Body-fixed rotational operator of a diatomic with electronic angular momentum

In a diatomic molecule the nuclei and the electrons share one conserved orbital angular momentum N. Written in a frame that follows the bond, the nuclear rotation therefore contains the electronic angular momentum L. This page derives the resulting operator and its matrix elements.

1. Premises and conventions

- The Hamiltonian is non-relativistic and contains no spin. The states are singlets, so N is the total angular momentum.
- The total linear momentum is zero.
- The nuclei a and b have masses M_a and M_b, sum M_s = M_a + M_b and reduced mass μ = M_a M_b/M_s. The bond vector is R = R_a − R_b, with length R and polar angles θ, φ.
- Electron positions r_i are measured from the centre of mass of the nuclei, and L = Σ r_i × p_i refers to that point.
- X, Y, Z are space-fixed axes. x, y, z are body-fixed axes with z along R.
- Electronic states |α,Λ⟩ at fixed R satisfy L_z|α,Λ⟩ = ħΛ|α,Λ⟩, with Λ a signed integer.

2. Nuclear kinetic energy

Let X_n be the centre of mass of the nuclei and D = ∇_Xn − Σ∇_i. The chain rule gives

  ∇_a = ∇_R + (M_a/M_s) D
  ∇_b = −∇_R + (M_b/M_s) D

In ∇_a²/M_a + ∇_b²/M_b the two cross terms, +2∇_R·D/M_s and −2∇_R·D/M_s, cancel. What remains is ∇_R²/μ + D²/M_s. At fixed R and r_i, a shift of X_n moves the whole molecule, so −iħ∇_Xn is the total momentum, which is zero. Then D² = (Σ∇_i)² acts on the electrons alone, and the motion of R has the kinetic energy

  T = −(ħ²/2μ) R⁻² ∂_R R² ∂_R + O²/(2μR²),  O = −iħ R × ∇_R

The derivatives in O are taken at fixed space-fixed electron coordinates. The generator of a common rotation of R and all r_i is N = O + L, hence O = N − L. Because O·R = 0, the components along the bond obey N_z = L_z.

3. Rotating the electron coordinates

Let Q = Q_Z(φ) Q_Y(θ) be the rotation that turns the Z axis into the direction of R, and define body coordinates r′ by r = Q r′. From here on, L_x, L_y, L_z are built from r′. They obey [L_z, L_x] = iħL_y and its cyclic forms, and they commute with ∂_θ and ∂_φ taken at fixed r′.

At fixed r, a step dθ rotates r′ by −dθ about y. A step dφ rotates r′ by −dφ about the Z axis, whose body components are (−sin θ, 0, cos θ). Since r′ × ∇′ summed over electrons equals iL/ħ, the derivatives become

  ∂_θ → ∂_θ − (i/ħ) L_y
  ∂_φ → ∂_φ − (i/ħ)(cos θ L_z − sin θ L_x)

Q does not depend on R, so ∂_R keeps its form. Insert both replacements into

  O² = −ħ²[∂_θ² + cot θ ∂_θ + (1/sin²θ) ∂_φ²]

and define A = (∂_φ − (i/ħ) cos θ L_z)/sin θ. The θ part becomes

  ∂_θ² + cot θ ∂_θ − (i/ħ) L_y (2∂_θ + cot θ) − L_y²/ħ²

and the φ part becomes

  (A + iL_x/ħ)² = A² + (i/ħ)(2L_x A + [A, L_x]) − L_x²/ħ²

The commutator is [A, L_x] = −(i/ħ) cot θ · iħL_y = cot θ L_y. It cancels the cot θ L_y term of the θ part. Therefore

  O² = −ħ²[∂_θ² + cot θ ∂_θ + A²] + L_x² + L_y² + 2iħ L_y ∂_θ − 2iħ L_x A

With L_± = L_x ± iL_y the last two terms are

  ħL_+(∂_θ − iA) − ħL_−(∂_θ + iA)  (1)

4. Rotational functions

Let J be the dimensionless angular momentum matrices for quantum number N, and define

  d_MΛ(θ) = ⟨N M| exp(−iθJ_y) |N Λ⟩
  |N M; α Λ⟩ = √((2N+1)/4π) e^{iMφ} d_MΛ(θ) |α,Λ⟩

These states have total angular momentum N and projection M on Z. To see this, write e^{iMφ} d_MΛ = D*_MΛ(Q), where D is the rotation matrix. Replacing Q by Q Q_Z(χ) multiplies D* by e^{iΛχ} and the electronic function by e^{−iΛχ}, so the product does not depend on how x and y are turned about the bond. A common rotation S of the molecule replaces Q by S⁻¹Q, up to such a turn, and

  D*_MΛ(S⁻¹Q) = Σ_M′ D_M′M(S) D*_M′Λ(Q)

This is the transformation law of a multiplet with quantum numbers N, M. It requires N ≥ |Λ|.

Ladder relations. Let c_±(Λ) = √(N(N+1) − Λ(Λ±1)) and u_Λ = (M − Λ cos θ)/sin θ. Differentiating d_MΛ brings down −iJ_y = −(J_+ − J_−)/2:

  ∂_θ d_MΛ = −½c_+ d_M,Λ+1 + ½c_− d_M,Λ−1

Next, exp(iθJ_y) J_z exp(−iθJ_y) = J_z cos θ − J_x sin θ. Its matrix element gives

  u_Λ d_MΛ = −½c_+ d_M,Λ+1 − ½c_− d_M,Λ−1

The sum and the difference are

  (∂_θ + u_Λ) d_MΛ = −c_+(Λ) d_M,Λ+1  (2)
  (∂_θ − u_Λ) d_MΛ = +c_−(Λ) d_M,Λ−1  (3)

Eigenvalue. Apply (3), taken at Λ+1, to (2). Since c_−(Λ+1) = c_+(Λ),

  (∂_θ − u_Λ+1)(∂_θ + u_Λ) d_MΛ = −c_+(Λ)² d_MΛ

With u_Λ+1 = u_Λ − cot θ and ∂_θu_Λ = Λ − cot θ u_Λ, the operator on the left equals ∂_θ² + cot θ ∂_θ − u_Λ² + Λ. Moving Λ to the right gives

  −[∂_θ² + cot θ ∂_θ − u_Λ²] d_MΛ = [N(N+1) − Λ²] d_MΛ  (4)

5. Result

On the state |N M; α Λ⟩ the operator A has the value iu_Λ. Equation (4) then gives the first bracket of O², and (2) and (3) turn (1) into

  −ħc_+(Λ) L_+ with Λ → Λ+1, and −ħc_−(Λ) L_− with Λ → Λ−1

in the rotational function. Define body-fixed operators N_∓ on the rotational functions as those that change Λ to Λ±1 with factor ħc_±(Λ). In this notation

  O² = N² − N_z² + L_x² + L_y² − (N_+L_− + N_−L_+)

which is (N − L)² with N_z = L_z. Here N_− raises Λ. The definition gives [N_+, N_−] = −2ħN_z, the opposite sign to the rule for L.

At fixed R the matrix elements of O²/(2μR²) are as follows.

Diagonal:
  {ħ²[N(N+1) − Λ²] + ⟨α,Λ|L_x² + L_y²|α,Λ⟩}/(2μR²)

L-uncoupling, Λ → Λ±1:
  −ħ √(N(N+1) − Λ(Λ±1)) ⟨β,Λ±1|L_±|α,Λ⟩/(2μR²)

L_x² + L_y² commutes with L_z, so it can also link different electronic states of equal Λ.

Check. Let the electronic space be one multiplet with L = 1, so that Λ = −1, 0, 1, and write a = N(N+1) with N ≥ 1. Then ⟨L_x² + L_y²⟩/ħ² = 2 − Λ², and ⟨±1|L_±|0⟩ = √2 ħ. In units of ħ², O² has diagonal elements a, a+2, a and couplings −√(2a). The combination (|+1⟩ − |−1⟩)/√2 decouples with eigenvalue a. The combination (|+1⟩ + |−1⟩)/√2 couples to Λ = 0 with −2√a, which gives

  a + 1 ± √(1 + 4a) = a + 1 ± (2N+1)

The three eigenvalues are (N−1)N, N(N+1) and (N+1)(N+2). These are the values O(O+1) for O = N−1, N, N+1, as the addition of angular momenta requires.

6. Numerical illustration: a model of AlH A ¹Π

Take masses of 26.98 amu for Al and 1.008 amu for H, and N = 5. The rest is assumed: a fixed bond length of 1.65 Å, an electronic multiplet with L = 1, and a ¹Σ⁺ component whose electronic energy lies 20000 cm⁻¹ below that of the ¹Π component. The numbers below belong to this model. Energies are divided by hc.

The rotational constant is B = ħ²/(2μR²)/(hc) = 6.372 cm⁻¹.

For Λ = ±1, ⟨L_x² + L_y²⟩ = ħ², so the diagonal rotational energy is

  B[N(N+1) − 1 + 1] = 191.2 cm⁻¹

of which the electronic term L_x² + L_y² supplies one B.

Each signed component Λ = ±1 couples to Σ with magnitude

  B √2 √(N(N+1)) = 49.36 cm⁻¹

The symmetric combination collects both couplings:

  W = 2B √(N(N+1)) = 69.81 cm⁻¹

The diagonal energies of Π and Σ differ by G = Δ − 2B, where Δ is the assumed electronic gap and 2B comes in equal parts from the larger ⟨L_x² + L_y²⟩ of Σ and from the term −Λ² of Π. The upper eigenvalue of the 2 × 2 problem lies above the uncoupled Π level by

  δ = ½[√(G² + 4W²) − G] = 0.244 cm⁻¹

This is the Λ-doubling of the model level: L-uncoupling raises one Π combination and leaves the other in place.

The full shift δ is compared with its large-gap form W²/G as the assumed gap Δ varies, with N = 5, the bond length of 1.65 Å and the masses held fixed. The two curves merge at large Δ, where the doubling falls off inversely with the gap. At G = 2W the simple form is already 21 % too high, and for smaller gaps it climbs steeply while δ levels off.

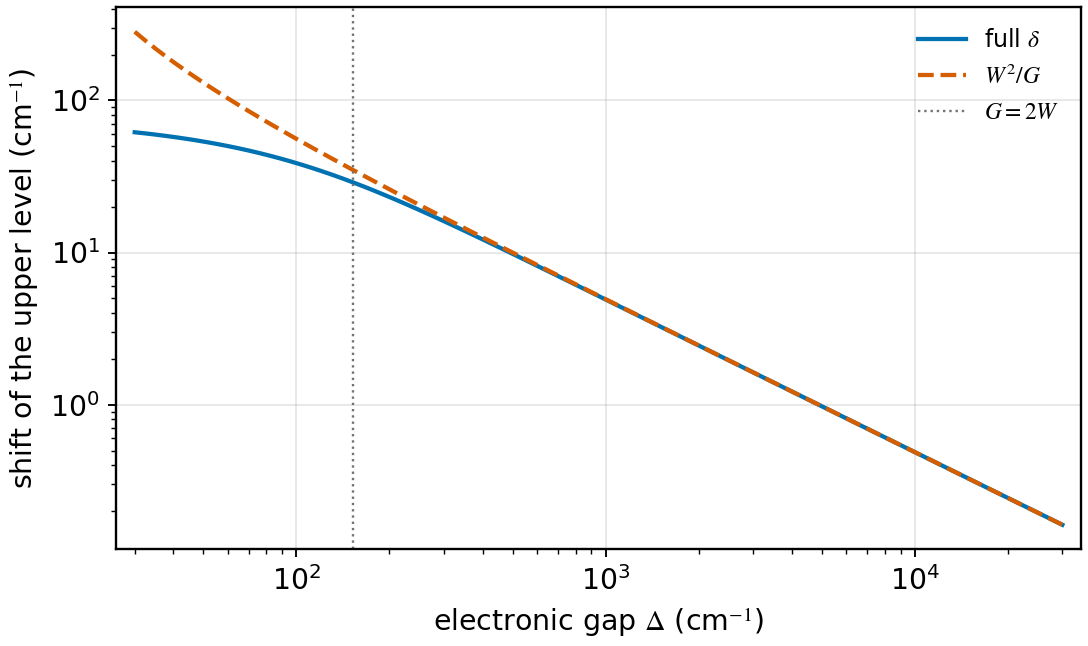

